Critical deprotection for solvent tone reversal: notes on a unit slip

Model and conventions

I treat a model of a short-chain tert-butyl acrylate resist in hexyl acetate. A fraction x of the ester units has been converted to acid units. By solvent tone reversal I mean that the developer removes the protected film and leaves the film that is deprotected beyond a limit x_c. My criterion is thermodynamic: film counts as removed if resist and developer mix in every proportion, and as retained if their mixture has a miscibility gap.

The interaction parameter is

χ = χ_s + V(δ_s − δ_p)²/(RT), with δ_p = δ_E + x(δ_A − δ_E) and δ_A > δ_E.

Here δ_s, δ_p, δ_E and δ_A are the solubility parameters of solvent, resist chain, pure ester chain and pure acid chain. V is the molar volume of a lattice site, set equal to that of the solvent. N is the chain volume counted in such sites, so it is not the number of monomers. I hold N fixed as x changes and take χ as independent of concentration.

Conditions: T = 296 K, N = 20.
Assumed parameters: V = 160 cm³/mol, χ_s = 0.34, δ_s = 17 MPa^(1/2), δ_E = 18 MPa^(1/2), δ_A = 24 MPa^(1/2).

All results below belong to this model.

First attempt: WRONG, kept for the record

Complete miscibility requires χ ≤ χ_c, with χ_c = (1 + N^(−1/2))²/2 = 0.749. The solubility parameters of chain and solvent may therefore differ by at most

Δ = √[RT(χ_c − χ_s)/V].

I wanted SI units, so I wrote RT = 2461 J/mol and converted the volume to V = 1.60 × 10⁻⁴ m³/mol. Then

Δ = √[2461 × 0.409 / (1.60 × 10⁻⁴)] = 2507 MPa^(1/2).   (W)

The upper limit followed as

x_c = (δ_s − δ_E + Δ)/(δ_A − δ_E) = (17 − 18 + 2507)/(24 − 18) = 418.

The lower limit, with −Δ in place of +Δ, came out negative. Every composition from x = 0 to x = 1 thus seemed to mix with the developer. Wrong answer: this resist shows no tone reversal at any degree of deprotection.

The symptom

A limit above 1 is no contradiction in itself, since it would mean that even the fully deprotected chain is miscible. What gave the slip away was a second run of the same line with the volume left at 160 cm³/mol. The limit dropped from 418 to 0.251. The volume was the same and x_c is dimensionless, so rewriting V in another unit cannot change it. At least one of the two runs had to be inconsistent in its units.

The faulty line

It is line (W). Joules per mole divided by cubic metres per mole give J/m³, which is Pa. The root therefore carries the unit Pa^(1/2), and I had labelled it MPa^(1/2). I then added it to solubility parameters that really were in MPa^(1/2). I had converted the volume and left the solubility parameters unconverted.

The other run was consistent, because 1 J/cm³ = 1 MPa. With V in cm³/mol and RT in J/mol, the root comes out in MPa^(1/2) without a further factor.

Mended derivation

I start from the Flory–Huggins free energy of mixing g per mole of sites, with φ the volume fraction of resist:

g/(RT) = (1 − φ) ln(1 − φ) + (φ/N) ln φ + χφ(1 − φ).

Two derivatives with respect to φ give

g″/(RT) = 1/(1 − φ) + 1/(Nφ) − 2χ.

To find the smallest value of the first two terms I set s = N^(−1/2) and complete the square:

1/(1 − φ) + s²/φ = (1 + s)² + [(1 + s)φ − s]²/[φ(1 − φ)].

For 0 < φ < 1 the last term is never negative, and it vanishes at φ_c = s/(1 + s) = 0.183. Hence g″ ≥ 0 at all φ if and only if 2χ ≤ (1 + s)², which gives

χ_c = (1 + N^(−1/2))²/2.

At χ = χ_c the curvature vanishes at the single point φ_c, so g is still strictly convex and no mixture lowers its free energy by splitting. For χ > χ_c the curvature is negative around φ_c, and a miscibility gap opens.

Next I insert the model for χ. The condition χ ≤ χ_c becomes

(δ_p − δ_s)² ≤ RT(χ_c − χ_s)/V = Δ².

This has solutions if χ_s ≤ χ_c, which holds here. Taking the root gives −Δ ≤ δ_p − δ_s ≤ Δ. I substitute δ_p and divide by δ_A − δ_E, which is positive and so preserves the order:

(δ_s − δ_E − Δ)/(δ_A − δ_E) ≤ x ≤ (δ_s − δ_E + Δ)/(δ_A − δ_E).

The upper end is the critical deprotection:

x_c = {δ_s − δ_E + √[RT(χ_c − χ_s)/V]}/(δ_A − δ_E).

Tone reversal by my criterion needs the lower end at or below 0, so that unexposed film is removed, and 0 ≤ x_c < 1, so that sufficiently deprotected film is retained.

Now the numbers in one coherent set, J, cm³ and MPa:

Δ = √[2461 × 0.409 / 160] = 2.51 MPa^(1/2)
x_c = (17 − 18 + 2.51)/(24 − 18) = 0.251
lower end = −0.585

Both conditions are met. Film with x up to 0.251 is removed and film with larger x is retained.

As a check I repeat the calculation entirely in SI. The root is again 2507, now correctly in Pa^(1/2). Each solubility parameter in MPa^(1/2) is multiplied by 10³, because 1 MPa^(1/2) = 10³ Pa^(1/2). Numerator and denominator of x_c both grow by 10³, and the result is again 0.251.

A direct evaluation of χ agrees. The unexposed chain has χ = 0.405, below χ_c = 0.749. The fully deprotected chain has χ = 3.53, above it.

The interaction parameter χ is set against its critical value χ_c over the whole range of x, with T = 296 K, N = 20 and the assumed parameters held fixed. The curve rises throughout and crosses χ_c once, at x_c = 0.251. Film to the left of the crossing is removed and film to the right is retained.

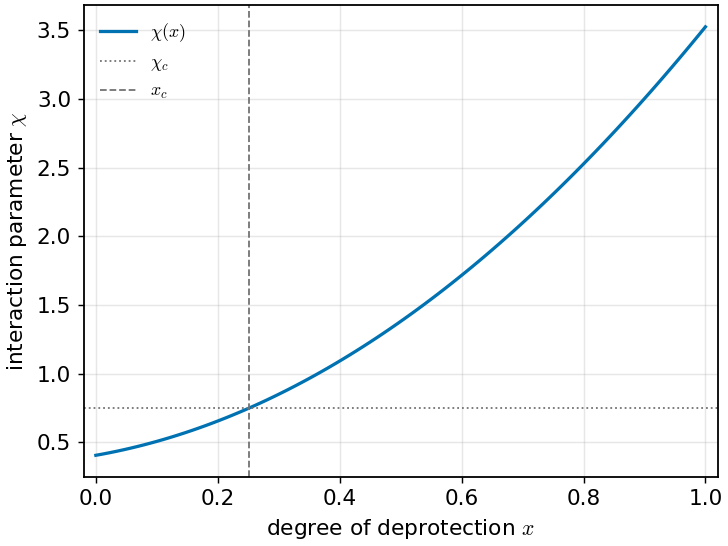

Size of the error

The slip made Δ too large by a factor of 10³. It left δ_s − δ_E untouched, so the error in the limit is additive:

x_c(wrong) − x_c = (10³ − 1)Δ/(δ_A − δ_E) = 417.

The ratio of the two limits is 1663. It exceeds 10³ because δ_s − δ_E is negative here and cancels part of the correct Δ, while it hardly dents the inflated one.

On the physical scale from 0 to 1, the wrong answer declared the whole range removable. The correct limit is 0.251, so a stretch of length 0.749 was assigned to the wrong side. That stretch is the entire retained range, and with it the tone reversal itself had disappeared from my result.